Appendix. The quantum-momentum decoherence term of coupled-trajectory dynamics

1. Premises and conventions

Electrons with coordinates r and nuclei with positions R = (R_1, R_2, …) and masses M_ν are described by a normalised wavefunction Ψ(r,R,t) that obeys the non-relativistic Schrödinger equation

  iħ ∂_tΨ = [ −Σ_ν ħ²∇_ν²/(2M_ν) + H_e(R) ] Ψ.  (1)

Here ∇_ν is the gradient with respect to R_ν, and H_e contains the electronic kinetic energy and all Coulomb interactions. There is no external field. Brackets ⟨…|…⟩ denote integration over the electronic coordinates, with a sum over spins, at fixed R. The indices ν and μ label nuclei, and l, k and m label electronic states.

The adiabatic states, defined by H_e φ_l = E_l(R) φ_l, are taken to be real, orthonormal and differentiable in R. The coupling vectors d_νlk = ⟨φ_l|∇_νφ_k⟩ are then real, and the gradient of the orthonormality relation gives d_νlk = −d_νkl. All functions are taken to be as smooth as the derivatives below require, and the nuclear density ρ(R,t) = ⟨Ψ|Ψ⟩ is taken to be nonzero in the region considered.

2. The exact factorisation

Choose a real function S(R,t), and define χ = √ρ exp(iS/ħ) and Φ = Ψ/χ. Then

  Ψ(r,R,t) = χ(R,t) Φ(r,R,t),  ⟨Φ|Φ⟩ = 1 at every R and t.  (2)

Introduce a vector potential and two momentum operators,

  A_ν = ⟨Φ|−iħ∇_νΦ⟩,  Π_ν = −iħ∇_ν + A_ν,  D_ν = −iħ∇_ν − A_ν.  (3)

The gradient of ⟨Φ|Φ⟩ = 1 shows that ⟨Φ|∇_νΦ⟩ is imaginary, so A_ν is real. By construction ⟨Φ|D_νΦ⟩ = 0.

In the product rule −iħ∇_ν(χΦ) = (Π_νχ)Φ + χD_νΦ the two terms in A_ν cancel, whatever the two factors are. The rule can therefore be applied twice, which gives

  −ħ²∇_ν²(χΦ) = (Π_ν²χ)Φ + 2(Π_νχ)·D_νΦ + χD_ν²Φ.  (4)

Insert (2) and (4) in (1) and project on Φ. The middle term of (4) drops out because ⟨Φ|D_νΦ⟩ = 0, and what remains is the nuclear equation

  iħ ∂_tχ = [ Σ_ν Π_ν²/(2M_ν) + ε ] χ,  (5)

  ε = ⟨Φ|H_e + K − iħ∂_t|Φ⟩,  K = Σ_ν D_ν²/(2M_ν).  (6)

The scalar potential ε is real: ⟨Φ|∂_tΦ⟩ is imaginary by normalisation, and the divergence of ⟨Φ|D_νΦ⟩ = 0 gives ⟨Φ|D_ν²Φ⟩ = ⟨D_νΦ|D_νΦ⟩. Now multiply (5) by Φ, subtract it from (1) and divide by χ. The result is the electronic equation

  iħ ∂_tΦ = (H_e + K − ε)Φ + Σ_ν (1/M_ν)(Π_νχ/χ)·D_νΦ.  (7)

3. Quantum momentum and trajectories

The nuclear wavefunction enters (7) through Π_νχ/χ. With χ = |χ| exp(iS/ħ) this ratio separates into a real and an imaginary part:

  Π_νχ/χ = P_ν + iQ_ν,
  P_ν = ∇_νS + A_ν,  Q_ν = −ħ∇_ν|χ|/|χ| = −ħ∇_νρ/(2ρ).  (8)

The vector Q_ν is called the quantum momentum. It points towards decreasing nuclear density. Applying Π_ν once more gives Π_ν²χ/χ = (P_ν + iQ_ν)² − iħ∇_ν·(P_ν + iQ_ν). The imaginary and real parts of (5), divided by χ, are therefore

  ∂_tρ + Σ_ν ∇_ν·(ρP_ν/M_ν) = 0,  (9)

  ∂_tS + Σ_ν P_ν²/(2M_ν) + ε + U = 0,  (10)

where U = −Σ_ν ħ²∇_ν²|χ|/(2M_ν|χ|) is the quantum potential.

Define trajectories as the flow lines of the velocity field in (9), and let d/dt be the derivative along them:

  dR_ν/dt = v_ν = P_ν/M_ν,  d/dt = ∂_t + Σ_ν v_ν·∇_ν.  (11)

By the continuity equation (9), an ensemble of trajectories that is distributed with density ρ at t = 0 is distributed with density ρ at later times.

The part of (7) that contains P_ν is v_ν·D_νΦ = −iħv_ν·∇_νΦ − (v_ν·A_ν)Φ. Moved to the left side, its first term completes ∂_t to d/dt. Its second term joins ε in the combination ε + Σ_ν v_ν·A_ν, which multiplies Φ as a number.

This number can be removed by the freedom in S. The replacement S → S − θ, Φ → exp(iθ/ħ)Φ with real θ(R,t) leaves Ψ unchanged and gives A_ν → A_ν + ∇_νθ and ε → ε + ∂_tθ. Hence P_ν, Q_ν and the trajectories are unchanged, while ε + Σ_ν v_ν·A_ν increases by dθ/dt. Integrating dθ/dt = −(ε + Σ_ν v_ν·A_ν) along each trajectory, from θ = 0 at t = 0, leads to the gauge

  ε + Σ_ν v_ν·A_ν = 0,  (12)

which is used from here on. Equation (7) becomes

  iħ dΦ/dt = (H_e + K)Φ + i Σ_ν (Q_ν/M_ν)·D_νΦ.  (13)

No approximation has been made between (1) and (13).

4. The coupled-trajectory equation

Expand the electronic factor in adiabatic states,

  Φ = Σ_l C_l φ_l,  C_l = |C_l| exp(iγ_l/ħ),  n_l = |C_l|²,

with real phases γ_l and populations n_l. Along a trajectory the basis changes at the rate dφ_k/dt = Σ_ν v_ν·∇_νφ_k. Projecting (13) on φ_l and dividing by iħ therefore gives

  dC_l/dt = −(i/ħ)E_l C_l − Σ_ν Σ_k (v_ν·d_νlk) C_k − (i/ħ)⟨φ_l|KΦ⟩ + Σ_ν Q_ν·⟨φ_l|D_νΦ⟩/(ħM_ν).  (14)

The first two terms on the right constitute the Ehrenfest equation, which is the Schrödinger equation with Hamiltonian H_e(R(t)) written in the adiabatic basis. In the last term the gradient acts on the phases, on the moduli and on the basis:

  ⟨φ_l|D_νΦ⟩ = (∇_νγ_l − A_ν)C_l − iħ(∇_ν|C_l|/|C_l|)C_l − iħ Σ_k d_νlk C_k,  (15)

  A_ν = Σ_l n_l ∇_νγ_l + ħ Im Σ_lk C_l* C_k d_νlk.  (16)

The gradients of the moduli are absent from (16) because their contribution is proportional to ∇_ν Σ_l n_l = 0. The sum over l and k in (16) is imaginary because d_νlk is real and antisymmetric.

The classical treatment of the nuclei is defined by five premises.

(P1) The term in K, which is of second order in D_ν, is dropped from (14).

(P2) In the last term of (14), the parts of (15) and (16) that carry an explicit factor ħ are dropped, and the phase gradients are kept.

(P3) The phase gradients are propagated as for uncoupled states, and in the propagation of any phase gradient the terms containing gradients of the velocity field are dropped.

(P4) The quantum potential U is dropped from (10).

(P5) A finite number of states is retained, and at t = 0 the coefficients C_l are independent of R.

Under (P2) the last term of (14) becomes

  Σ_ν Q_ν·(∇_νγ_l − Σ_k n_k ∇_νγ_k) C_l/(ħM_ν).

This is a real multiple of C_l and does not change its phase. For uncoupled states, and with (P1), the phase then obeys dγ_l/dt = −E_l.

An equation for the phase gradient follows by exchanging the order of derivatives. Let i and j run over all Cartesian nuclear coordinates. For any function G(R,t), differentiation of (11) gives

  ∂_i(dG/dt) = d(∂_iG)/dt + Σ_j (∂_i v_j) ∂_jG.  (17)

By (P3) the last sum is dropped, so that d(∇_νγ_l)/dt = −∇_νE_l. By (P5) the initial gradient vanishes. Thus ∇_νγ_l is replaced by the adiabatic force accumulated along the trajectory,

  f_νl(t) = −∫_0^t ∇_νE_l(R(t′)) dt′,  f̄_ν = Σ_k |C_k|² f_νk.  (18)

Both quantities are momenta. Inserting them in (14) gives the result:

  dC_l/dt = −(i/ħ)E_l C_l − Σ_ν Σ_k (v_ν·d_νlk) C_k + Σ_ν [Q_ν/(ħM_ν)]·(f_νl − f̄_ν) C_l.  (19)

The last term is the quantum-momentum decoherence term. Since Q_ν/ħ = −∇_νρ/(2ρ), it contains no explicit ħ. It depends on the density of the whole ensemble and so couples each trajectory to the others. For normalised coefficients f_νl − f̄_ν = Σ_k n_k(f_νl − f_νk), so the term is determined by gradients of energy differences. If the energies are written as E_l = E_0 + ħω_l, with the excitation frequencies ω_l of linear response, the ground-state energy E_0 cancels from it.

The motion of the nuclei follows from the same premises. Equations (8), (10) and (12) give

  dS/dt = ∂_tS + Σ_ν v_ν·(P_ν − A_ν) = Σ_ν P_ν²/(2M_ν) − U.

The derivative ∂_i of the kinetic term is Σ_j P_j ∂_i v_j, which is dropped by (P3), and U is dropped by (P4). Equation (17) with G = S then shows that ∇_νS = P_ν − A_ν is constant along a trajectory. On a trajectory along which the coupling vectors vanish, (16) gives A_ν = f̄_ν, and so

  P_ν(t) = P_ν(0) + f̄_ν(t),  (20)

  dP_ν/dt = −Σ_l n_l ∇_νE_l + Σ_l (dn_l/dt) f_νl.  (21)

The first term of (21) is the population-weighted adiabatic force. The second is the force that accompanies the change of populations caused by the decoherence term.

5. Norm conservation and the condition for a pure state

Define the real rates

  w_l = Σ_ν Q_ν·f_νl/(ħM_ν),  w̄ = Σ_k n_k w_k,

so that the last term of (19) is (w_l − w̄)C_l. From dn_l/dt = 2 Re(C_l* dC_l/dt),

  dn_l/dt = −2 Σ_ν Σ_k (v_ν·d_νlk) Re(C_l* C_k) + 2(w_l − w̄) n_l.  (22)

Sum (22) over l. The coupling terms cancel, because d_νlk is antisymmetric and Re(C_l* C_k) is symmetric in l and k. For the norm N = Σ_l n_l this leaves

  dN/dt = 2w̄ (1 − N).  (23)

Equation (23) is linear and homogeneous in 1 − N, so N = 1 at t = 0 implies N = 1 at all later times. The argument uses no property of Q_ν and f_νl except that they are real and finite. The norm is therefore conserved on each trajectory for any approximation to the nuclear density that keeps Q_ν finite.

Where the coupling vectors vanish, (22) reduces to dn_l/dt = 2(w_l − w̄)n_l. With W_l(t) = ∫_0^t w_l dt′, evaluated along the trajectory, its solution satisfies

  n_l(t) = n_l(0) exp(2W_l) / Σ_k n_k(0) exp(2W_k).  (24)

Indeed the logarithmic derivative of the numerator is 2w_l and that of the denominator is 2w̄. Three consequences follow. An empty state stays empty, so a pure state, with one population equal to 1, is stationary. The populations are constant if Q_ν = 0 or if all the surfaces are parallel, since all W_l are then equal. Finally, a trajectory tends to an initially populated state m if and only if W_m − W_l → +∞ for every other initially populated state l. In that case all the coherences |C_l C_k*| = √(n_l n_k) with l ≠ k tend to zero.

6. The term removed by (P1)

Let the states φ_l be independent of R. By (1), each amplitude ψ_l = χC_l then obeys its own Schrödinger equation on the surface E_l. Its density is ρn_l, and the gradient of ħ times its phase is ∇_νS + ∇_νγ_l = P_ν + g_νl, where g_νl = ∇_νγ_l − A_ν. Its continuity equation is

  ∂_t(ρn_l) + Σ_ν ∇_ν·[ρn_l(P_ν + g_νl)/M_ν] = 0.

Subtract n_l times (9), divide by ρ and use (8). Without any of the premises (P1) to (P5) one obtains

  dn_l/dt = Σ_ν 2Q_ν·g_νl n_l/(ħM_ν) − Σ_ν ∇_ν·(n_l g_νl)/M_ν.  (25)

The first sum is the decoherence term of (22), with g_νl in place of f_νl − f̄_ν. The gradient of the modulus in (15) contributes an imaginary multiple of C_l to (14) and does not change n_l. The second sum in (25) is therefore the contribution of K. Neither sum contains an explicit ħ once Q_ν is written in terms of ρ. Hence (P1) is a condition on spatial variation: it requires the divergence of n_l g_νl to be small compared with n_l g_νl·∇_νρ/ρ.

7. Two separating wavepackets

Take one nuclear coordinate X of mass M and two states that are independent of X, with linear surfaces

  E_l = e_l − F_l X,  l = 1, 2,  ΔF = F_1 − F_2 > 0.

At t = 0 let C_1 = C_2 = 1/√2, and let χ be a real Gaussian centred at X = 0 whose density has variance σ². Then P(0) = 0, and (18) gives f_l = F_l t. A classical particle released from the origin on surface l is at X_l = F_l t²/(2M). Define the separation of these two positions, their midpoint and the position relative to it:

  s = ΔF t²/(2M),  X_c = (X_1 + X_2)/2,  x = X − X_c.

The populations are described by one variable,

  λ = ½ ln(n_1/n_2),  z = n_1 − n_2 = tanh λ,  |C_1 C_2*| = 1/(2 cosh λ).

By (24), dλ/dt = w_1 − w_2 = QΔF t/(ħM). By (20), P = (F_1 + F_2)t/2 + zΔF t/2, so that dx/dt = zΔF t/(2M).

One further premise closes these equations.

(P6) In evaluating Q, the density is represented by a Gaussian with centre X_c and variance b², where b is either the initial width σ or the root-mean-square value of x in the ensemble.

Equation (8) then gives Q = ħx/(2b²). With ds = (ΔF t/M) dt as the increment of the independent variable,

  dλ/ds = x/(2b²),  dx/ds = ½ tanh λ,  (26)

with λ = 0 and x = x_0 at s = 0. These equations and the initial distribution are invariant under (x, λ) → (−x, −λ). Consequently X_c is the mean position of the ensemble, and the ensemble average of each population remains 1/2.

Every trajectory with x_0 ≠ 0 tends to a pure state. To prove this, note that |dx/ds| ≤ 1/2 implies |x − x_0| ≤ s/2. By Minkowski's inequality the root-mean-square value of x is at most σ + s/2, so b ≤ σ + s/2 for both choices in (P6). Now take x_0 > 0. While x is positive λ increases, and while λ is positive x increases, so both grow monotonically. Fix a separation s_1 > 0, at which z has a value z_1 > 0. For s > s_1 we have x ≥ z_1(s − s_1)/2 and hence dλ/ds ≥ z_1(s − s_1)/(2σ + s)². Integration gives

  λ(s) − λ(s_1) ≥ z_1 [ ln((2σ + s)/(2σ + s_1)) − (s − s_1)/(2σ + s) ].  (27)

The right side diverges as s → ∞, so n_1 → 1. By symmetry n_2 → 1 for x_0 < 0. The trajectory with x_0 = 0 keeps Q = 0 and equal populations, and has zero weight in the ensemble. By (20), the velocity of a trajectory that tends to state l approaches F_l t/M, the velocity of that state's wavepacket. If the decoherence term is omitted, λ and dx/ds remain zero, and the whole ensemble moves under the mean force (F_1 + F_2)/2.

For b = σ the system (26) can be integrated. The ratio of its two equations is x dx = σ² tanh λ dλ, which gives

  x² = x_0² + 2σ² ln cosh λ.  (28)

Put ξ = x_0/σ > 0, and let t_0 = √(2Mσ/ΔF) be the time at which s = σ. Substituting (28) in the first equation of (26) gives the time at which the trajectory reaches a given λ:

  (t/t_0)² = s/σ = 2 ∫_0^λ dλ′/√(ξ² + 2 ln cosh λ′).  (29)

8. Comparison with the wavepacket solution

For the same model and initial state, the Schrödinger equation on each surface is solved by

  ψ_l = (8πσ²)^(−1/4) (1 + it/τ)^(−1/2) exp[ −(X − X_l)²/(4σ²(1 + it/τ)) + i(F_l tX − F_l²t³/(6M) − e_l t)/ħ ],  (30)

with τ = 2Mσ²/ħ, as substitution confirms. The densities |ψ_l|² are Gaussians of equal weight, centred at x = ±s/2, with variance σ_t² = σ²(1 + t²/τ²). Their ratio and the logarithmic derivative of their sum give

  λ = xs/(2σ_t²),  Q = ħ(x − zs/2)/(2σ_t²).  (31)

The gradient of ħ times the phase of ψ_l is F_l t + M(X − X_l)t/(τ² + t²). The difference between the two states is independent of X:

  δ = ΔF t [ 1 − t²/(2(τ² + t²)) ].  (32)

The accumulated forces (18) replace δ by f_1 − f_2 = ΔF t, with the relative error t²/(2τ² + t²), which is below t²/(2τ²). Since g_1 = n_2 δ and ∂_x ln|C_1| = n_2 s/(2σ_t²), the term of (15) dropped by (P2) has, relative to the term kept, the magnitude tτ/(2τ² + t²), which is below t/(2τ).

Now insert (31) and (32) in (25), using dn_1/dt = 2n_1 n_2 dλ/dt and ∂_x(n_1 n_2) = −n_1 n_2 zs/σ_t². This gives

  dλ/dt = [δ/(2Mσ_t²)] [ (x − zs/2) + zs ].  (33)

In the last bracket, x − zs/2 comes from the quantum momentum and zs from K. The bracket equals x[1 + zs/(2x)], and |tanh λ| ≤ |λ| implies 0 ≤ zs/(2x) ≤ s²/(4σ_t²). The coupled-trajectory rate for b = σ is dλ/dt = ΔF t x/(2Mσ²). It has the same sign as (33) at every x and t, and it agrees with (33) to leading order when t ≪ τ and s ≪ σ. In that range both give λ = x_0 ΔF t²/(4Mσ²).

At later times the two descriptions can be compared on trajectories with the same starting point. In one dimension, (9) implies that the probability to the left of a flow line is constant. With y = x/σ_t and u = s/σ_t, the flow lines of (30) therefore satisfy

  erf((y − u/2)/√2) + erf((y + u/2)/√2) = 2 erf(ξ/√2),  λ = yu/2.  (34)

For a chosen λ, setting y = 2λ/u makes (34) an equation for u. The definition of u reads (t/t_0)² = u√(1 + t²/τ²). Its square is a quadratic equation for (t/t_0)², with the positive root

  (t/t_0)² = au²/2 + √(a²u⁴/4 + u²),  a = t_0²/τ².  (35)

9. Numerical illustration: a two-state model of ethylene

Model the process gas ethylene, C₂H₄, as two rigid CH₂ groups, and let X be the change in their distance. With atomic masses of 12 amu for carbon and 1.008 amu for hydrogen, the reduced mass is M = 7.01 amu. Two uncoupled electronic states are assumed, with equal initial populations and constant forces F_1 = 4 eV/Å and F_2 = −1 eV/Å. The initial width is assumed to be σ = 0.1 Å, and b = σ is used in (P6). The results below rest on these assumed parameters and belong to the model.

The two time scales are t_0 = 5.39 fs and τ = 22.1 fs, so that a = 0.0596. At x = σ the quantum momentum is Q/ħ = 1/(2σ) = 5 Å⁻¹. At t = t_0 the accumulated momenta differ by (f_1 − f_2)/ħ = 40.9 Å⁻¹. For these values the decoherence term changes λ at the rate 1/t_0 = 0.186 fs⁻¹.

Count a trajectory as having reached state 1 when n_1 = 0.99. This corresponds to λ = 2.30, and to a coherence |C_1 C_2*| that has fallen from 1/2 to 0.0995. The table gives the time t_CT at which the coupled-trajectory equations reach this value, from (29), and the separation s at that time. It also gives the time t_WP at which the wavepacket solution reaches the same value, from (34) and (35).

  x_0/σ | t_CT (fs) | s at t_CT (Å) | t_WP (fs) | t_CT/t_WP
  0.25 | 13.4 | 0.61 | 11.4 | 1.17
  0.5 | 11.7 | 0.47 | 10.4 | 1.13
  1 | 9.8 | 0.33 | 9.0 | 1.09
  2 | 7.7 | 0.20 | 7.4 | 1.04

By symmetry, the trajectories that start at −x_0 reach state 2 at the same times. Trajectories that start farther from the centre have a larger quantum momentum and reach the threshold sooner. In all four cases s exceeds σ at the threshold, so the comparison lies beyond the range of the leading-order agreement derived in Section 8. For these four starting points t_CT is longer than t_WP by less than a fifth, whereas the Ehrenfest equation leaves n_1 = n_2 = 1/2 on every trajectory at all times.

Where in the ensemble does the decoherence term best reproduce the time needed to reach state 1? The figure shows t_CT from (29) and t_WP from (34) and (35) against the starting point x_0/σ, for the threshold n_1 = 0.99 and the model parameters above, with b = σ = 0.1 Å. The two times nearly coincide for trajectories that start in the tail of the density, while towards the centre both grow and the coupled trajectories lag increasingly behind the wavepacket solution.

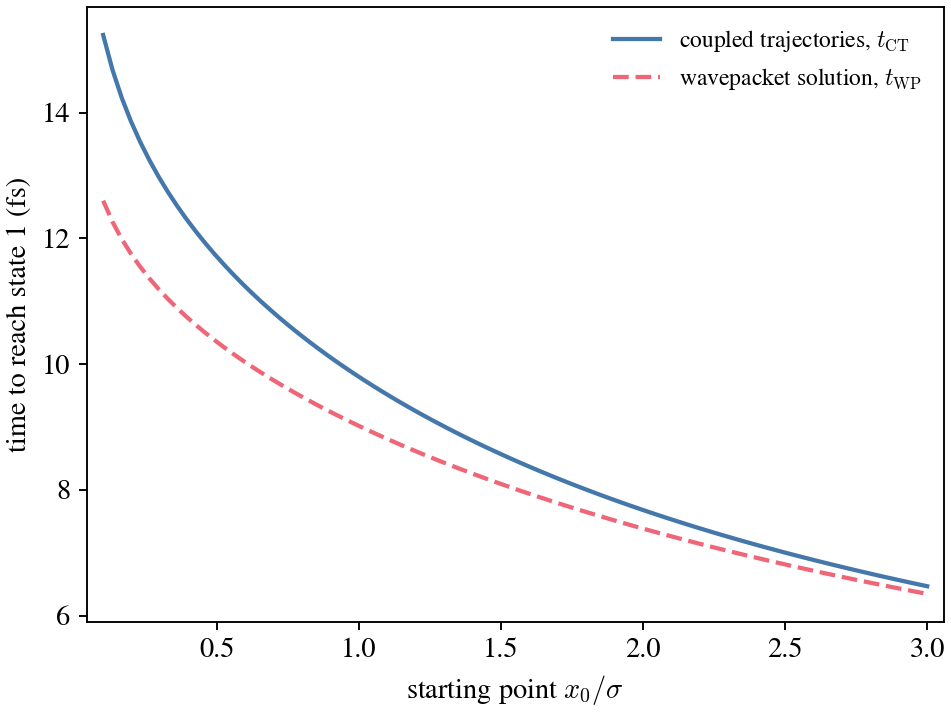

